\section*{Anode area at which the anode fall changes sign}

\subsection*{Conventions and premises}

The anode of a sputtering discharge collects the discharge current from the plasma across a layer of space charge, the sheath. We use SI units, with $e>0$ the elementary charge and $m$ the electron mass. The electron temperature $T_e$ is given in volts, so that the thermal energy is $eT_e$. The discharge current $I>0$ is counted as the net flow of electrons into the anode. The exposed area $A$ is the area of bare metal that plasma electrons can reach.

Let $V_p$ be the plasma potential at the outer boundary of the sheath and $V_a$ the anode potential. We define
\begin{equation}
\phi = V_p - V_a , \qquad U = V_a - V_p = -\phi ,
\label{eq:signs}
\end{equation}
and call $U$ the anode fall. A negative fall ($\phi>0$) repels electrons, and a positive fall ($\phi<0$) attracts them. The results rest on four premises.

\begin{enumerate}
\item The plasma is a uniform reservoir. The electrons that enter the sheath form the inward-moving half of an isotropic Maxwell distribution of density $n$ and temperature $T_e$. Neither parameter depends on $A$ or on $V_a$.
\item The sheath is steady on the time scale of a particle's transit. It contains no collisions, no ionization and no magnetic field.
\item Solid surfaces absorb every electron that reaches them and emit none.
\item The sheath is planar and its potential is monotonic. Problem 3 lifts this premise.
\end{enumerate}

The ion current to the anode is set to zero in Problems 1 to 3 and is added in Problem 4. All numbers belong to a model discharge with a current of 10 A, an assumed density of 1.0 × 10¹⁶ m$^{-3}$ next to the anode and an assumed electron temperature of 3 V.

\subsection*{Problem 1. The current that thermal motion supplies}

Find the mean electron speed $\bar v$ and the electron current density $j_{\mathrm{th}}$ that enters the sheath. Express $j_{\mathrm{th}}$ through $\bar v$ and evaluate both.

\paragraph{Solution.}
Write $a=eT_e/m$ for the variance of one velocity component. The Maxwell distribution as a function of the speed $u$ is
\begin{equation}
f(u) = \frac{n}{(2\pi a)^{3/2}} \exp\left(-\frac{u^2}{2a}\right).
\label{eq:maxwell}
\end{equation}
Averaging the speed over spherical shells in velocity space gives
\begin{equation}
\bar v = \frac{1}{n}\int_0^\infty u\, f(u)\, 4\pi u^2\, du
= \sqrt{\frac{8a}{\pi}} = \sqrt{\frac{8eT_e}{\pi m}} .
\label{eq:vbar}
\end{equation}
Let the $z$ axis point toward the anode. Integration over the two tangential components leaves a one-dimensional Gaussian in $u_z$. The electrons with $u_z>0$ enter the sheath, each contributing to the flux in proportion to $u_z$:
\begin{equation}
j_{\mathrm{th}} = \frac{en}{\sqrt{2\pi a}}\int_0^\infty u_z
\exp\left(-\frac{u_z^2}{2a}\right) du_z
= en\sqrt{\frac{a}{2\pi}} = \frac{en\bar v}{4}.
\label{eq:jth}
\end{equation}
For the model plasma, $\bar v$ is 1.16 × 10⁶ m/s and $j_{\mathrm{th}}$ is 464 A/m$^2$. This current density is fixed by the plasma, whereas the current $I$ is fixed by the power supply. The sheath potential has to reconcile the two.

\subsection*{Problem 2. The repelling sheath and the critical area}

An anode of exposed area $A$ lies below the plasma potential. Find the value of $\phi$ at which it collects the current $I$, and find the area $A_c$ at which this value reaches zero. Evaluate $A_c$, and evaluate $\phi$ for an area of 1000 cm$^2$.

\paragraph{Solution.}
In a planar sheath the field changes $u_z$ and leaves the tangential components alone. An electron reaches the anode if $mu_z^2/2$ exceeds the barrier $e\phi$, that is, if it enters with $u_z$ above $u_0=\sqrt{2e\phi/m}$. The others turn back. Raising the lower limit in Eq.~\eqref{eq:jth} to $u_0$ gives
\begin{equation}
j_e = \frac{en}{\sqrt{2\pi a}}\int_{u_0}^\infty u_z
\exp\left(-\frac{u_z^2}{2a}\right) du_z
= j_{\mathrm{th}} \exp\left(-\frac{\phi}{T_e}\right),
\label{eq:je}
\end{equation}
because $u_0^2/(2a)=\phi/T_e$. We set $I=j_eA$ and solve for the barrier:
\begin{equation}
\phi = T_e \ln\frac{en\bar v A}{4I} = T_e\ln\frac{A}{A_c},
\qquad A\ge A_c ,
\label{eq:phi}
\end{equation}
where
\begin{equation}
A_c = \frac{I}{j_{\mathrm{th}}} = \frac{4I}{en\bar v}
= \frac{I}{en}\sqrt{\frac{2\pi m}{eT_e}} .
\label{eq:Ac}
\end{equation}
The restriction $A\ge A_c$ is needed because Eq.~\eqref{eq:je} was derived for a barrier, $\phi\ge0$.

By Eq.~\eqref{eq:phi}, the anode accepts the fraction $A_c/A$ of the electrons that enter its sheath and reflects the rest. As a coating reduces $A$, the barrier drops so that a larger fraction gets through. At $A=A_c$ the barrier is gone and every entering electron is collected.

For the model discharge, $A_c$ is 215 cm$^2$. An anode of 1000 cm$^2$ lies 4.61 V below the plasma potential. Each halving of the area lowers the barrier by $T_e\ln 2$, here 2.08 V, as long as the area stays at or above $A_c$.

\subsection*{Problem 3. An anode smaller than the critical area}

Show that an anode with $A<A_c$ cannot collect $I$ with $\phi\ge0$, whatever the shape of its sheath. Find a lower bound on the attracting fall that it needs. Then determine what a planar attracting sheath with monotonic potential collects.

\paragraph{Solution.}
Take an electron that arrives at the anode with speed $u$ and trace its path backward. If the path starts on a solid surface, it is empty by premise 3. If it starts in the plasma, Liouville's theorem for the collisionless sheath says that the distribution function keeps the value it had there. By energy conservation the kinetic energy in the plasma was $mu^2/2+e\phi$. At the anode the distribution function is therefore either zero or $f(u)\exp(-\phi/T_e)$.

The collected current is largest if every permitted arrival direction is filled. With $\theta$ the angle from the surface normal, the integral of $\cos\theta$ over a hemisphere of directions is $\pi$. At each point of the anode this gives
\begin{equation}
j_e \le \pi e \exp\left(-\frac{\phi}{T_e}\right)
\int_{u_{\min}}^\infty u^3 f(u)\, du
= j_{\mathrm{th}} \exp\left(-\frac{\phi}{T_e}\right)
\int_{s_{\min}}^\infty s \exp(-s)\, ds ,
\label{eq:liouville}
\end{equation}
where $s=u^2/(2a)$. The last integral equals $(1+s_{\min})\exp(-s_{\min})$.

For $\phi\ge0$, electrons can arrive with any speed down to zero, so $s_{\min}=0$. Then $j_e\le j_{\mathrm{th}}\exp(-\phi/T_e)\le j_{\mathrm{th}}$, and the anode collects at most $j_{\mathrm{th}}A$. For $A<A_c$ this is less than $I$. A steady state with $A<A_c$ therefore requires an electron-attracting fall, $U>0$.

For $U>0$, every arriving electron has gained the energy $eU$, so $s_{\min}=U/T_e$. The two exponentials cancel and leave
\begin{equation}
j_e \le j_{\mathrm{th}}\left(1+\frac{U}{T_e}\right).
\label{eq:jbound}
\end{equation}
Since the anode must collect $I=j_{\mathrm{th}}A_c$ on the area $A$, the fall must satisfy
\begin{equation}
U \ge U_{\min} = T_e\left(\frac{A_c}{A}-1\right),
\qquad A<A_c .
\label{eq:Umin}
\end{equation}
An anode of area $A_c/2$ thus needs a fall of at least $T_e$. Continuing Eq.~\eqref{eq:phi} below $A_c$ would give $U=T_e\ln(A_c/A)$. That value lies below $U_{\min}$, because $\ln z<z-1$ for $z>1$, so the logarithm cannot be used on this side.

In a planar attracting sheath with monotonic potential (premise 4), the outer boundary has the same area as the metal. Every electron that crosses it is collected already at $U=0$, and the current stays at $j_{\mathrm{th}}A$ for any positive $U$. This has two consequences. First, under premise 4 an anode with $A>A_c$ would collect more than $I$ at $U\ge0$, so its fall has to be negative. Second, for $A<A_c$ a positive fall is necessary but not sufficient. Under premises 1 to 3 the sheath must also bulge until its outer boundary has an area of at least $A_c$, since electrons cross that boundary with the current density $j_{\mathrm{th}}$. With premise 4 kept for $A>A_c$, these results identify $A_c$ as the area at which the anode fall changes sign.

The change of sign at $A_c$, here 215 cm$^2$, joins the repelling fall of Eq.~\eqref{eq:phi} to the lower bound of Eq.~\eqref{eq:Umin}, and the figure shows both against the exposed area for $I$ = 10 A, $n$ = 1.0 × 10¹⁶ m$^{-3}$, $T_e$ = 3 V and no ion current. Above $A_c$ the fall is negative and follows a straight line on the logarithmic area axis. Below $A_c$ the bound $U_{\min}$ rises above the continuation of that line, so the logarithm underestimates the required fall by more and more as the area shrinks.

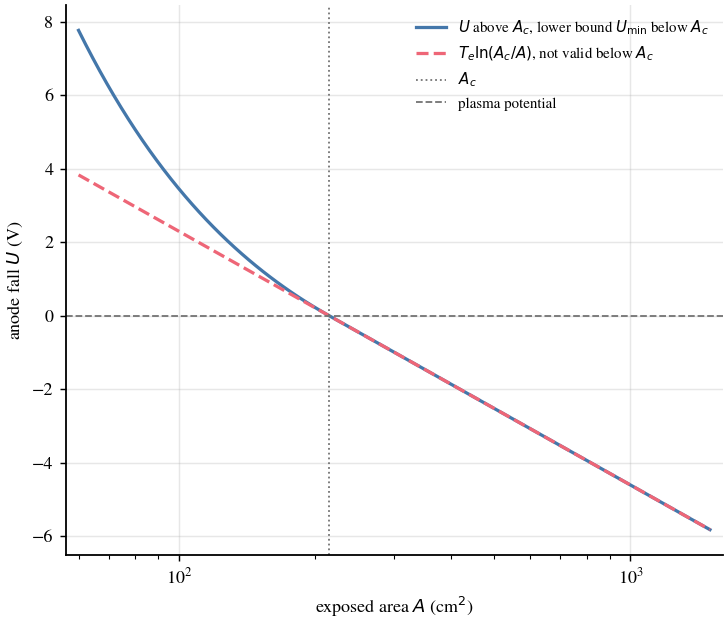

\subsection*{Problem 4. The ion current}

Assume that for $\phi\ge0$ singly charged ions of mass $M$ reach the anode with the current density $j_i=en\sqrt{eT_e/M}$, which is the density $n$ moving at the Bohm speed. Find the corrected barrier and the corrected critical area for argon ions of mass 39.95 amu.

\paragraph{Solution.}
Dividing by Eq.~\eqref{eq:jth} gives a ratio that depends on the masses alone:
\begin{equation}
\delta = \frac{j_i}{j_{\mathrm{th}}} = \sqrt{\frac{2\pi m}{M}} .
\label{eq:delta}
\end{equation}
For argon, $\delta$ is 0.00929. Each collected ion cancels the charge of one collected electron, so the current balance becomes $I=A\,[\,j_{\mathrm{th}}\exp(-\phi/T_e)-j_i\,]$. We divide by $j_{\mathrm{th}}A$ and take the logarithm:
\begin{equation}
\phi = -T_e\ln\left(\frac{A_c}{A}+\delta\right).
\label{eq:phiion}
\end{equation}
The barrier vanishes when the argument of the logarithm equals 1, which happens at
\begin{equation}
A_c' = \frac{A_c}{1-\delta}.
\label{eq:Acion}
\end{equation}
This area is 217 cm$^2$, larger than $A_c$ by 0.94\,\%. Any ion current density between zero and $j_i$ puts the sign change between $A_c$ and $A_c'$.

At a given area, Eq.~\eqref{eq:phiion} lies below Eq.~\eqref{eq:phi} by $T_e\ln(1+\delta A/A_c)$, which is 0.127 V for the anode of Problem 2. This difference grows with area. For $A\to\infty$ the barrier approaches the floating value
\begin{equation}
\phi_f = T_e\ln\frac{1}{\delta},
\label{eq:float}
\end{equation}
here 14.0 V, at which the electron and ion currents cancel.

\subsection*{Problem 5. Why coated area drops out}

Part of an electrode carries a uniform insulating film that passes no conduction current. Assume a thickness $d$ of 10 $\mu$m and a relative permittivity $\varepsilon_r$ of 9. Hold the metal at a fixed potential relative to the plasma, and leave the capacitance of the sheath out of the charge balance. Count time from the moment at which the film surface is at the plasma potential.

Find the net electron current density into the film. How long does it take until a film covering an assumed area $A_t$ of 1200 cm$^2$ draws no more than 2\,\% of $I$?

\paragraph{Solution.}
The film is a capacitor with capacitance $C=\varepsilon_r\varepsilon_0/d$ per unit area. Let $\phi_d$ be the plasma potential minus the potential of the film surface. Collected electrons make the surface more negative and so raise $\phi_d$. With the currents of Problems 2 and 4, the net electron current density is
\begin{equation}
j_d = C\,\frac{d\phi_d}{dt}
= j_{\mathrm{th}}\exp\left(-\frac{\phi_d}{T_e}\right)-j_i .
\label{eq:charging}
\end{equation}
The substitution $y=\exp(\phi_d/T_e)$ makes this equation linear:
\begin{equation}
\frac{dy}{dt} = \frac{1}{t_d}\left(\frac{1}{\delta}-y\right),
\qquad t_d=\frac{CT_e}{j_i}.
\label{eq:linear}
\end{equation}
With $y(0)=1$ the solution is $y=[1-(1-\delta)\exp(-t/t_d)]/\delta$. Inserting it into $j_d=j_{\mathrm{th}}/y-j_i$ gives
\begin{equation}
j_d(t) = j_i\,\frac{1-\delta}{\exp(t/t_d)-1+\delta}.
\label{eq:jd}
\end{equation}
At $t=0$ the film draws $j_{\mathrm{th}}-j_i$, as bare metal at the plasma potential does. Its surface then charges toward the floating value $\phi_f$, and its net current decays to zero. The current density has fallen to a chosen level $j_*$ at the time
\begin{equation}
t_* = t_d\ln\left[(1-\delta)\left(1+\frac{j_i}{j_*}\right)\right].
\label{eq:tstar}
\end{equation}
For the model film, $t_d$ is 5.54 $\mu$s. The stated share of $I$, spread over $A_t$, corresponds to a level $j_*$ of 1.67 A/m$^2$, which is reached after 7.03 $\mu$s. Once charged, a coated surface takes no part in the current balance and must be left out of $A$. Both times are proportional to $1/d$, so a thinner film keeps collecting for longer.

\subsection*{Problem 6. The area that sputtering keeps bare}

An aluminium target is sputtered along a closed track of length $L$, treated as a straight strip with transverse coordinate $x$. Assume that sputtering can remove oxide at the time-averaged rate
\begin{equation}
R(x)=R_0\exp\left(-\frac{x^2}{2\sigma^2}\right),
\label{eq:profile}
\end{equation}
while the reactive process adds oxide at a uniform time-averaged rate $G$. Count the surface as bare where $R>G$ and as covered by insulating film elsewhere. Represent the magnetron's magnetic field by a fraction $g$: this fraction of the bare strip is open to plasma electrons and obeys the premises above, and the rest collects nothing. Find the exposed area as a function of $r=G/R_0$.

\paragraph{Solution.}
The edges of the bare strip lie where $R(x)=G$, that is, at $x^2=2\sigma^2\ln(1/r)$. For $0<r<1$ the width of the strip and the exposed area are
\begin{equation}
w = 2\sigma\sqrt{2\ln\frac{1}{r}}, \qquad
A = gLw = 2gL\sigma\sqrt{2\ln\frac{1}{r}} .
\label{eq:area}
\end{equation}
The area shrinks as $r$ rises and vanishes at $r=1$, where growth matches removal at the centre of the track.

An electrode that is never sputtered has $R=0$. In this model it becomes fully covered for any $G>0$, so its exposed area eventually falls below $A_c$. An electrode that is sputtered for part of every period keeps the area of Eq.~\eqref{eq:area} for as long as $r$ is held constant.

\subsection*{Problem 7. A dual magnetron with two aluminium targets}

Two identical aluminium targets are driven in argon and oxygen by a square-wave current of amplitude 10 A. The polarity reverses every 25 $\mu$s. In each half-cycle one target is the cathode and is sputtered, while the other is the anode and collects the whole current. Each target has the area $A_t$ of Problem 5. Assume a track length $L$ of 1.5 m, a profile width $\sigma$ of 1 cm and an open fraction $g$ of 0.5. The rates $R_0$ and $G$ are averages over a full period, and the plasma next to the anode target is the model plasma.

Assume that the coating charges within a half-cycle. Consider the part of the half-cycle in which it has charged, and take the net current of the coating as zero.

\begin{enumerate}
\item[(a)] Find the strip width $w_c$ and the ratio $r_c$ at which the anode fall changes sign.
\item[(b)] Find the fall, or its lower bound, for $r$ equal to 0.05, 0.2, 0.5 and 0.8.
\item[(c)] Find how $r_c$ responds to the ion current and to a doubling of the plasma density at fixed current.
\end{enumerate}

\paragraph{Solution.}
After the coating has charged, the open part of the bare strip on the anode target carries $I$. The two targets exchange roles at each reversal, so by symmetry one calculation covers both half-cycles. The area that enters is that of one target, because the other is the cathode at that time.

(a) Setting the area of Eq.~\eqref{eq:area} equal to $A_c$ from Eq.~\eqref{eq:Ac} gives
\begin{equation}
w_c = \frac{A_c}{gL} = \frac{4I}{en\bar v\,gL},
\qquad
r_c = \exp\left(-\frac{w_c^2}{8\sigma^2}\right)
= \exp\left[-2\left(\frac{I}{en\bar v\,gL\sigma}\right)^2\right].
\label{eq:rc}
\end{equation}
The critical area of 215 cm$^2$ corresponds to a bare strip 2.87 cm wide, and $r_c$ is 0.357. Since $r_c<1$, the fall changes sign while the centre of the track is still bare.

(b) For $r<r_c$ the area exceeds $A_c$, and Eq.~\eqref{eq:phi} gives $U=-T_e\ln(A/A_c)$. For $r>r_c$ the area is below $A_c$, and Eq.~\eqref{eq:Umin} gives a lower bound on the fall.

\begin{center}
\begin{tabular}{ccccl}
\hline
$r$ & $w$ (cm) & $A$ (cm$^2$) & $U$ (V) & Action on electrons \\
\hline
0.05 & 4.90 & 367 & -1.60 & repelling \\
0.2 & 3.59 & 269 & -0.67 & repelling \\
0.357 & 2.87 & 215 & 0 & sign change \\
0.5 & 2.35 & 177 & at least 0.66 & attracting \\
0.8 & 1.34 & 100 & at least 3.45 & attracting \\
\hline
\end{tabular}
\end{center}

With $V_k$ the cathode potential, the voltage between the targets is $V_a-V_k=(V_p-V_k)+U$. At a fixed cathode fall $V_p-V_k$, it therefore rises by at least 5.05 V from the first row to the last.

(c) By Eq.~\eqref{eq:rc}, $\ln r_c$ is proportional to the square of the critical area. Including the ion current replaces $A_c$ by $A_c/(1-\delta)$, which multiplies $\ln r_c$ by $(1-\delta)^{-2}$ and lowers the critical ratio to 0.350. Doubling $n$ at fixed $I$ and $T_e$, with the ion current again set to zero, halves $A_c$. The critical ratio then becomes $r_c^{1/4}$, which is 0.773. If the current is doubled along with the density, $I/n$ is unchanged, and so are $A_c$ and $r_c$.

Once the coating has charged, and at the stated current and density, the anode target of the model dual magnetron sits below the plasma potential by $T_e\ln[en\bar vA/(4I)]$ as long as sputtering keeps more than 215 cm$^2$ of it exposed. This requires an oxide growth rate below 35.7\,\% of the peak removal rate. At a higher growth rate the exposed area is less than $4I/(en\bar v)$, and the anode target with its coating charged needs an electron-attracting fall to carry the current.